The independence assumption behind the generator-free chain fraction

Model and conventions. A single-component resist carries its photoacid generator on the polymer. A repeat unit with a bound generator is called G, one without is called F. A fraction x of the units is G, with 0 < x < 1. Chain lengths k = 1, 2, 3, … follow the most probable distribution, P(k) = (1 − p)p^(k−1), with number mean n = 1/(1 − p) > 1. The length of a chain is independent of its composition. If, in addition, each unit is G independently of the others, then

q = (1 − x)(1 − p)/[1 − p(1 − x)]
w = q²/(1 − x)

Here q is the number fraction of chains without any G, and w is the fraction of all repeat units that sit in such chains. The comments below drop the independence of the units and keep the other premises.

Comment 1. Where independence enters

A chain of length k is generator-free if all k of its units are F. Independence turns this joint probability into a product, (1 − x)^k. The number fraction is then a geometric series:

q = Σ (1 − x)^k (1 − p)p^(k−1) = (1 − x)(1 − p)/[1 − p(1 − x)].

For w, each chain is weighted with k/n = k(1 − p). With Σ k y^(k−1) = 1/(1 − y)² and y = p(1 − x),

w = (1 − x)(1 − p)²/[1 − p(1 − x)]² = q²/(1 − x).

The mean number of generators per chain, nx, does not need the product. It follows from the probability x at each position and from the independence of length and composition. Two resists with the same x and n therefore have the same mean number of generators per chain, but can differ in q.

Comment 2. The same q, written with n

Insert p = 1 − 1/n. The denominator becomes 1 − p(1 − x) = [1 + (n − 1)x]/n, and the numerator is (1 − x)/n. Hence

q = (1 − x)/[1 + (n − 1)x].

The first unit contributes the factor 1 − x. The n − 1 further units of the mean chain appear in the denominator. This separation shows below which part of the formula a correlation can change.

Comment 3. What replaces independence

Let λ be the correlation coefficient of neighbouring units: the covariance of their G-indicators (1 for G, 0 for F) divided by the variance x(1 − x). Positive λ means that like units cluster, negative λ that they tend to alternate. The probability that two neighbours are both F is

P(FF) = (1 − x)² + λx(1 − x).

Division by P(F) = 1 − x gives the probability that an F is followed by another F:

s = 1 − x + λx = 1 − x(1 − λ).

To go from pairs to whole chains, take a first-order Markov sequence: the type of a unit depends on the preceding units through its immediate predecessor. The first unit is G with probability x. Every later unit is then G with probability x as well, because

(1 − x)·x(1 − λ) + x·[x + λ(1 − x)] = x.

The loading thus stays at x for every λ, and a change in q is an effect of the arrangement.

Comment 4. The corrected fractions in closed form

A chain of length k is now generator-free with probability (1 − x)s^(k−1). The first factor stays, and the k − 1 later factors change from 1 − x to s. The series is again geometric:

q(λ) = (1 − x)(1 − p)/(1 − ps) = (1 − x)/[1 + (n − 1)x(1 − λ)].

The weighted series gives

w(λ) = (1 − x)(1 − p)²/(1 − ps)² = q(λ)²/(1 − x).

The relation between w and q therefore survives the loss of independence within this Markov model. Agreement of measured q and w with w = q²/(1 − x) would be no proof that the units are independent.

Comment 5. The first correction

Define

B = (n − 1)x/[1 + (n − 1)x].

Then 1 + (n − 1)x(1 − λ) = [1 + (n − 1)x](1 − λB), so

q(λ) = q/(1 − λB), w(λ) = w/(1 − λB)².

Expansion to first order in λ gives

q(λ) ≈ q(1 + λB), w(λ) ≈ w(1 + 2λB).

Since 1 − B = 1/[1 + (n − 1)x], B lies between 0 and 1 and tends to 1 for long chains. To first order, the relative change of q is thus smaller in magnitude than |λ|, whatever the chain length. Clustering raises the generator-free fraction and alternation lowers it.

The terms left out can be summed. With z = λB, the remainder relative to q is z²/(1 − z), and relative to w it is z²(3 − 2z)/(1 − z)².

Comment 6. Why the weight fraction has the factor 2

The lengths of the generator-free chains are distributed in proportion to (ps)^(k−1). This is again a most probable distribution, now with mean

n_free = 1/(1 − ps) = n/[1 + (n − 1)x(1 − λ)].

The unit fraction is w(λ) = q(λ)·n_free/n. Both q(λ) and n_free contain the factor 1/(1 − λB). Clustering makes the generator-free chains more numerous and, on average, longer, and each of the two effects contributes λB to the relative change.

Comment 7. The same correction from pairs alone

The first-order term can be found without the Markov sequence. Write the G-indicator of unit i as x + δᵢ, where δᵢ has mean zero. The probability that all k units are F is the mean of the product of the factors 1 − x − δᵢ. The linear terms vanish on averaging, which leaves

(1 − x)^k [1 + Σ ⟨δᵢδⱼ⟩/(1 − x)² + …], summed over pairs i < j.

Let each neighbouring pair have covariance λx(1 − x), and let all remaining terms contribute at order λ² after averaging over chain lengths. There are k − 1 neighbouring pairs, so the bracket becomes 1 + (k − 1)λx/(1 − x).

The average of k − 1 has to be taken over the generator-free chains of the independent model. Their mean length is n/[1 + (n − 1)x], hence

⟨k − 1⟩ = (n − 1)(1 − x)/[1 + (n − 1)x].

Multiplication by λx/(1 − x) gives λB, as in Comment 5. In the Markov sequence the covariance of units a distance d apart is x(1 − x)λ^d, so second neighbours first enter at order λ².

Comment 8. What independence demands of the copolymerisation

Suppose the chain grows by the terminal model at a constant ratio v of G monomer to F monomer in the feed. Let r_G and r_F be the reactivity ratios, each the rate constant for adding the like monomer divided by that for adding the other one. A chain end F adds G with probability v/(v + r_F), and a chain end G adds F with probability 1/(1 + r_G v).

In the notation of Comment 3 these two probabilities are x(1 − λ) and (1 − x)(1 − λ). Their sum is 1 − λ, so

λ = v(r_G r_F − 1)/[(1 + r_G v)(v + r_F)].

The units are independent when r_G r_F = 1. The two ratios need not each equal 1. A product above 1 gives clustering and a product below 1 gives alternation.

Comment 9. The size at high loading

Take x = 0.15, an assumed mean length n = 20 and an assumed neighbour correlation of magnitude |λ| = 0.1. The numbers that follow belong to this model resist.

With independent units, q = 0.221 and w = 0.0573. The coefficient is B = 0.740. For λ = +0.1 the first correction raises q by 7.40 percent and w by 14.8 percent of their independent values. For λ = −0.1 it lowers them by the same percentages.

Number fraction q(λ):
λ = −0.1: first order 0.2044, closed form 0.2056
λ = 0: 0.2208
λ = +0.1: first order 0.2371, closed form 0.2384

Unit fraction w(λ):
λ = −0.1: first order 0.04886, closed form 0.04971
λ = 0: 0.05735
λ = +0.1: first order 0.06584, closed form 0.06688

For λ = +0.1 the terms beyond first order add a further 0.59 percent of q and 1.8 percent of w.

The first-order corrections are compared with the closed forms of q(λ) and w(λ) as λ varies, each fraction divided by its independent value, at fixed x = 0.15 and n = 20. The straight lines touch the curves at λ = 0, where the slope for w is twice that for q, and lie below them on both sides. Towards strong clustering the first order falls increasingly short, and more so for w than for q.

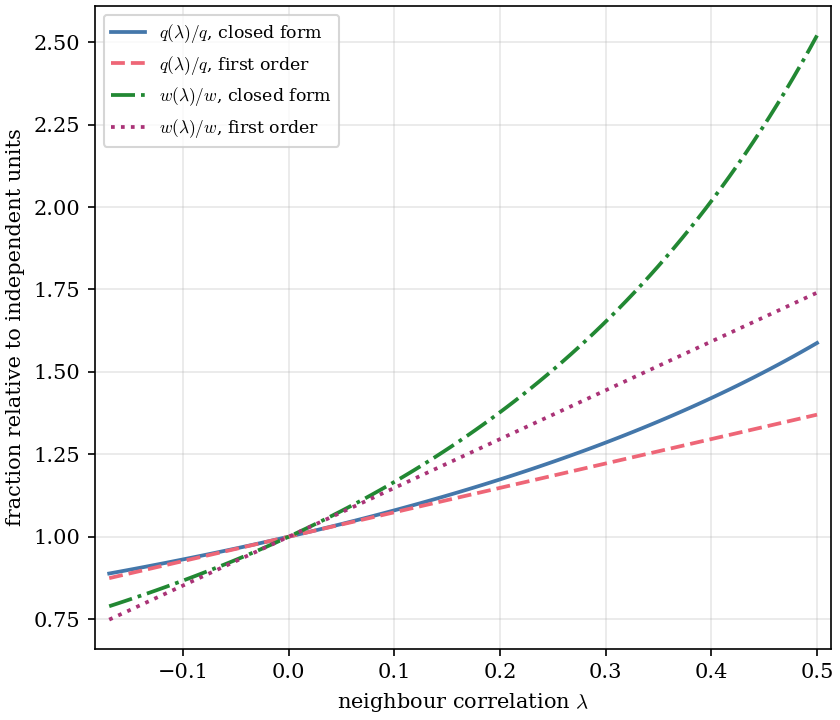

Comment 10. Where the extra generator-free chains come from

The mean number of generators per chain is nx = 3 for every λ. Spread over the chains that carry at least one generator, this gives nx/[1 − q(λ)] generators per carrying chain. The value is 3.85 for independent units and 3.94 for λ = +0.1. Clustering places the same generators on fewer chains.

Longer chains can offset this. The closed form returns to the independent value of q if n is replaced by n′ with (n′ − 1)(1 − λ) = n − 1, hence

n′ = 1 + (n − 1)/(1 − λ).

For the model resist with λ = +0.1, the mean length has to rise from 20 to 22.1 units.

Comment 11. How far alternation can go

The probability that a G follows a G is x + λ(1 − x), and it cannot be negative. For x ≤ 1/2 this sets the lower limit λ = −x/(1 − x), at which no two generators are neighbours. At x = 0.15 the limit is λ = −0.176, and the closed form gives q = 0.195. At this loading and mean length, no Markov arrangement with a most probable length distribution has a smaller generator-free fraction, because q(λ) increases with λ.

Comment 12. Units or mass

The fraction w counts repeat units. It equals the mass fraction if F and G units have the same mass. For unit masses m_F and m_G, a generator-free chain of length k has mass k·m_F, while the mean mass per unit in the whole resist is (1 − x)m_F + x·m_G. End groups are left out of the mass. The mass fraction is therefore

w_mass(λ) = w(λ)·m_F/[(1 − x)m_F + x·m_G].

The added factor does not contain λ. The relative first correction of the mass fraction remains 2λB, even when the generator makes its unit heavier.